\section*{Beam angle needed to keep a pillar sidewall clean}

\subsection*{Question}

A magnetic tunnel junction pillar receives a final trim by an ion beam while the wafer rotates. The beam removes atoms from the sidewall, and atoms sputtered from the surrounding floor land on it. Find the beam angle $\theta$, measured from the wafer normal, above which the sidewall loses more atoms than it gains at height $z$ above the floor. Apply the result to a trim for which the yield of the wall at grazing incidence has been measured separately.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The sidewall is the plane $x=0$, with outward normal $+\hat{x}$. It is treated as unlimited along $y$. The floor is the strip $z=0$, $0<x<b$, and it is the sole source of atoms that reach the wall. The geometry stays fixed during the trim.
\item The beam is parallel and steady. Its flux $J$ is the number of ions per unit time and per unit area perpendicular to the beam. The angle satisfies $0<\theta<\pi/2$.
\item The wafer turns at constant angular speed about its normal. Rates are averaged over full turns.
\item There is no beam shadowing: no part of the structure intercepts ions on their way to the floor or to the front of the wall. A beam directed at the back of the wall delivers no ions to its front face.
\item The yields are constants. Each ion landing on the floor releases $Y_f$ atoms, and each ion landing on the wall releases $Y_w$ atoms, whether these belong to the original wall or to the deposit. Reflected ions and sputtered atoms cause no further sputtering.
\item The floor emits with a cosine distribution, and the atoms fly in straight lines. A fraction $S$ of those reaching the wall sticks, with $0<S\le 1$. The rest leave without returning.
\end{enumerate}

The wall is called clean at height $z$ if each full turn removes more atoms there than it adds.

\subsection*{Step 1: ions arriving at the floor and the wall}

Let $\varphi$ be the azimuth of the beam relative to the wall normal. The unit vector pointing from the wafer towards the ion source is
\begin{equation}
\hat{s}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
\end{equation}
The flux on a surface is $J$ times the projection of $\hat{s}$ on its outward normal, provided that this projection is positive. The floor normal is $\hat{z}$, so the floor receives $J\cos\theta$ at every azimuth. It therefore emits, per unit area and time,
\begin{equation}
E=Y_fJ\cos\theta .
\label{eq:emission}
\end{equation}

The wall receives $J\sin\theta\cos\varphi$ for $-\pi/2<\varphi<\pi/2$ and nothing during the other half of the turn. At constant angular speed all azimuths have equal weight, so the mean ion flux on the wall is
\begin{equation}
\overline{J}_w=\frac{J\sin\theta}{2\pi}\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi
=\frac{J\sin\theta}{\pi}.
\end{equation}
The integral equals 2, which gives the factor $1/\pi$. Multiplication by the constant wall yield gives the mean removal rate per unit area,
\begin{equation}
R_{\mathrm{out}}=\frac{Y_wJ\sin\theta}{\pi}.
\label{eq:out}
\end{equation}

The same geometry limits the angle at which ions strike the wall. If $\gamma$ is the angle between the ion path and the wall plane, then $\sin\gamma=\sin\theta\cos\varphi\le\sin\theta$. Hence $\gamma\le\theta$ for every ion that strikes the wall.

\subsection*{Step 2: atoms sent from one floor element to the wall}

Cosine emission means that the number of atoms emitted per unit floor area, time and solid angle is $(E/\pi)\cos\alpha$, where $\alpha$ is measured from the floor normal. The factor $1/\pi$ follows from the total over the upper hemisphere:
\begin{equation}
\int_0^{\pi/2}\frac{E}{\pi}\cos\alpha\;2\pi\sin\alpha\,d\alpha=E .
\end{equation}

Consider a wall element of area $dA$ at $(0,0,z)$, with $z>0$, and a floor element $dx\,dy$ at $(x,y,0)$. Their separation is $r=\sqrt{x^2+y^2+z^2}$. The line joining them makes an angle $\alpha$ with the floor normal and an angle $\beta$ with the wall normal, where
\begin{equation}
\cos\alpha=\frac{z}{r},\qquad \cos\beta=\frac{x}{r}.
\end{equation}
Seen from the floor element, the wall element fills the solid angle $dA\cos\beta/r^2$. Multiplying the emission per solid angle by this solid angle and by $dx\,dy$, then dividing by $dA$, gives the contribution to the atom flux at the wall:
\begin{equation}
d\Gamma=\frac{E}{\pi}\,\frac{xz}{(x^2+y^2+z^2)^2}\,dx\,dy .
\label{eq:element}
\end{equation}

\subsection*{Step 3: sum over the floor}

First integrate along the wall. Put $\rho^2=x^2+z^2$ and $y=\rho\tan u$, so that $dy=\rho\,du/\cos^2u$ and $\rho^2+y^2=\rho^2/\cos^2u$. Then
\begin{equation}
\int_{-\infty}^{\infty}\frac{dy}{(\rho^2+y^2)^2}
=\frac{1}{\rho^3}\int_{-\pi/2}^{\pi/2}\cos^2u\,du
=\frac{\pi}{2\rho^3}.
\end{equation}
Insertion into \eqref{eq:element} leaves the integral across the floor. Since the derivative of $-(x^2+z^2)^{-1/2}$ with respect to $x$ is $x(x^2+z^2)^{-3/2}$,
\begin{align}
\Gamma(z)&=\frac{Ez}{2}\int_0^b\frac{x\,dx}{(x^2+z^2)^{3/2}}\nonumber\\
&=\frac{Ez}{2}\left[\frac{1}{z}-\frac{1}{\sqrt{z^2+b^2}}\right]
=\frac{E}{2}\,g(z),
\label{eq:flux}
\end{align}
where
\begin{equation}
g(z)=1-\frac{z}{\sqrt{z^2+b^2}} .
\end{equation}
A fraction $S$ sticks. With \eqref{eq:emission}, the rate at which the wall gains atoms is
\begin{equation}
R_{\mathrm{in}}(z)=\frac{S Y_fJ\cos\theta}{2}\,g(z).
\label{eq:in}
\end{equation}
Because the floor receives the same ion flux at every azimuth, this rate is also its mean over a turn.

\subsection*{Step 4: the condition for net removal}

Subtracting \eqref{eq:in} from \eqref{eq:out} gives the net removal rate
\begin{equation}
R_{\mathrm{net}}(z)=J\left[\frac{Y_w\sin\theta}{\pi}-\frac{S Y_f\cos\theta}{2}\,g(z)\right].
\label{eq:net}
\end{equation}
For $0<\theta<\pi/2$ the quantity $JY_w\cos\theta/\pi$ is positive. Dividing by it preserves the sign, so $R_{\mathrm{net}}(z)>0$ if and only if
\begin{equation}
\boxed{\;\tan\theta>\frac{\pi S Y_f}{2Y_w}\left[1-\frac{z}{\sqrt{z^2+b^2}}\right]\;}
\label{eq:result}
\end{equation}
The ion flux cancels from the condition. It sets the rate of net removal but not its sign.

\subsection*{Step 5: which height decides}

The derivative
\begin{equation}
\frac{dg}{dz}=-\frac{b^2}{(z^2+b^2)^{3/2}}
\end{equation}
is negative, so the required angle decreases with height. If the wall is clean at one height, it is clean at all greater heights. As $z\to0^+$, $g\to1$ from below. Every point with $z>0$ is therefore clean if and only if
\begin{equation}
\tan\theta\ge\frac{\pi S Y_f}{2Y_w}.
\label{eq:foot}
\end{equation}

At a smaller angle a strip at the foot gains atoms or just breaks even. To find its height, define
\begin{equation}
k=1-\frac{2Y_w\tan\theta}{\pi S Y_f},\qquad 0<k<1 .
\end{equation}
Condition \eqref{eq:result} then reads $z/\sqrt{z^2+b^2}>k$. Both sides are positive, so squaring gives $z^2(1-k^2)>k^2b^2$, or
\begin{equation}
z>z_c=\frac{k\,b}{\sqrt{1-k^2}} .
\label{eq:height}
\end{equation}

The premise of an unshadowed floor can be relaxed in one direction. If the pillar blocks part of the beam on its way to the floor, the emission at each floor point is at most $E$, and the integral of \eqref{eq:element} can only decrease. With the ion flux on the wall unchanged, condition \eqref{eq:result} still guarantees net removal, although it may no longer be necessary.

\subsection*{Numerical illustration: final trim}

Take a model pillar beside a floor of width $b=80$ nm. The tunnel barrier lies at $z=10$ nm above the floor. The separate grazing-incidence test gives the made-up reading $Y_w=2.4$ atoms per ion. By the premise of constant yields, this value is used for all front azimuths and all angles considered. The floor yield $Y_f=0.9$ atoms per ion and the sticking fraction $S=0.8$ are assumed.

\textbf{Required angle.} At the barrier, $g=0.876$, and \eqref{eq:result} becomes
\begin{equation}
\tan\theta>\frac{\pi\times 0.8\times 0.9}{2\times 2.4}\times 0.876=0.413,
\end{equation}
so that $\theta>22.4^\circ$. For the whole wall down to its foot, \eqref{eq:foot} requires $\theta\ge25.2^\circ$.

\textbf{Role of the grazing reading.} If the floor yield were used for the wall as well, the ratio $Y_f/Y_w$ would be 1 and the calculated angle at the barrier would be $47.7^\circ$. The separately measured yield thus lowers the calculated requirement in this model.

\textbf{Check of a chosen setting.} Let the trim run at $\theta=24^\circ$. This exceeds the angle required at the barrier but is below the angle required at the foot. Equation \eqref{eq:height} gives
\begin{equation}
k=0.0552,\qquad z_c=4.42\ \mathrm{nm}.
\end{equation}
The barrier lies above $z_c$ and is clean. The strip below $z_c$ gains atoms.

The angle required for net removal is compared with the chosen setting of $24^\circ$ in the plot against height $z$, with $b=80$ nm, $Y_w=2.4$, $Y_f=0.9$ and $S=0.8$ held fixed. The required angle falls with height and meets the setting at $z_c$. At the barrier it is already below the setting, by only 1.6 degrees.

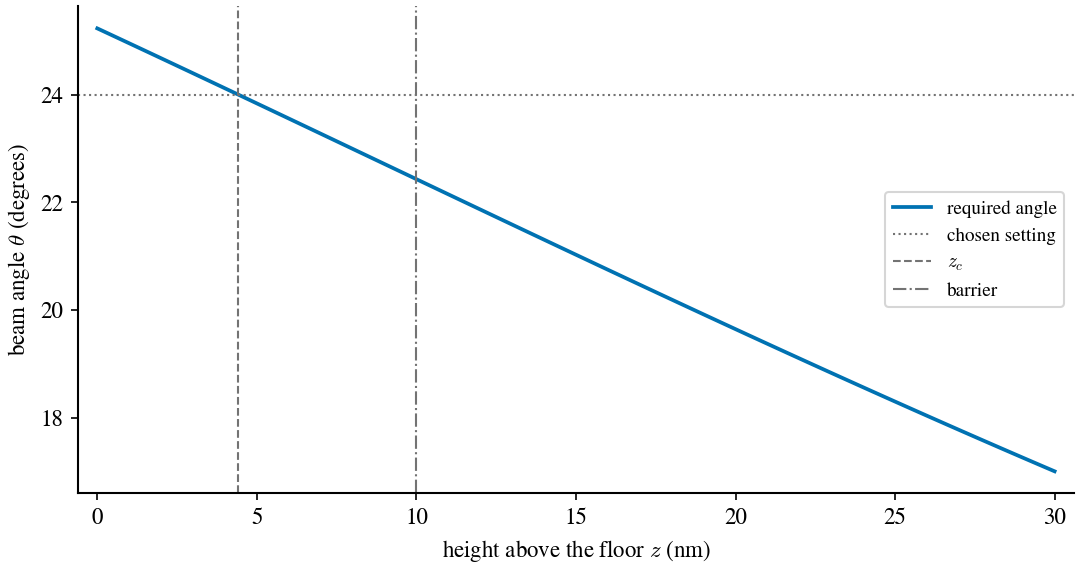

\textbf{Net rate at the barrier.} Let the beam consist of singly charged ions with a current density of $0.1\ \mathrm{mA\,cm^{-2}}$ perpendicular to the beam. Dividing by the elementary charge gives $J=6.24\ \mathrm{nm^{-2}\,s^{-1}}$. Equations \eqref{eq:out} and \eqref{eq:in} then yield
\begin{align}
R_{\mathrm{out}}&=1.94\ \mathrm{nm^{-2}\,s^{-1}},\\
R_{\mathrm{in}}&=1.80\ \mathrm{nm^{-2}\,s^{-1}},\\
R_{\mathrm{net}}&=0.141\ \mathrm{nm^{-2}\,s^{-1}}.
\end{align}
The positive difference confirms net removal at the barrier. For this model trim, the required beam angle there is $22.4^\circ$ from the wafer normal, and the chosen setting satisfies it.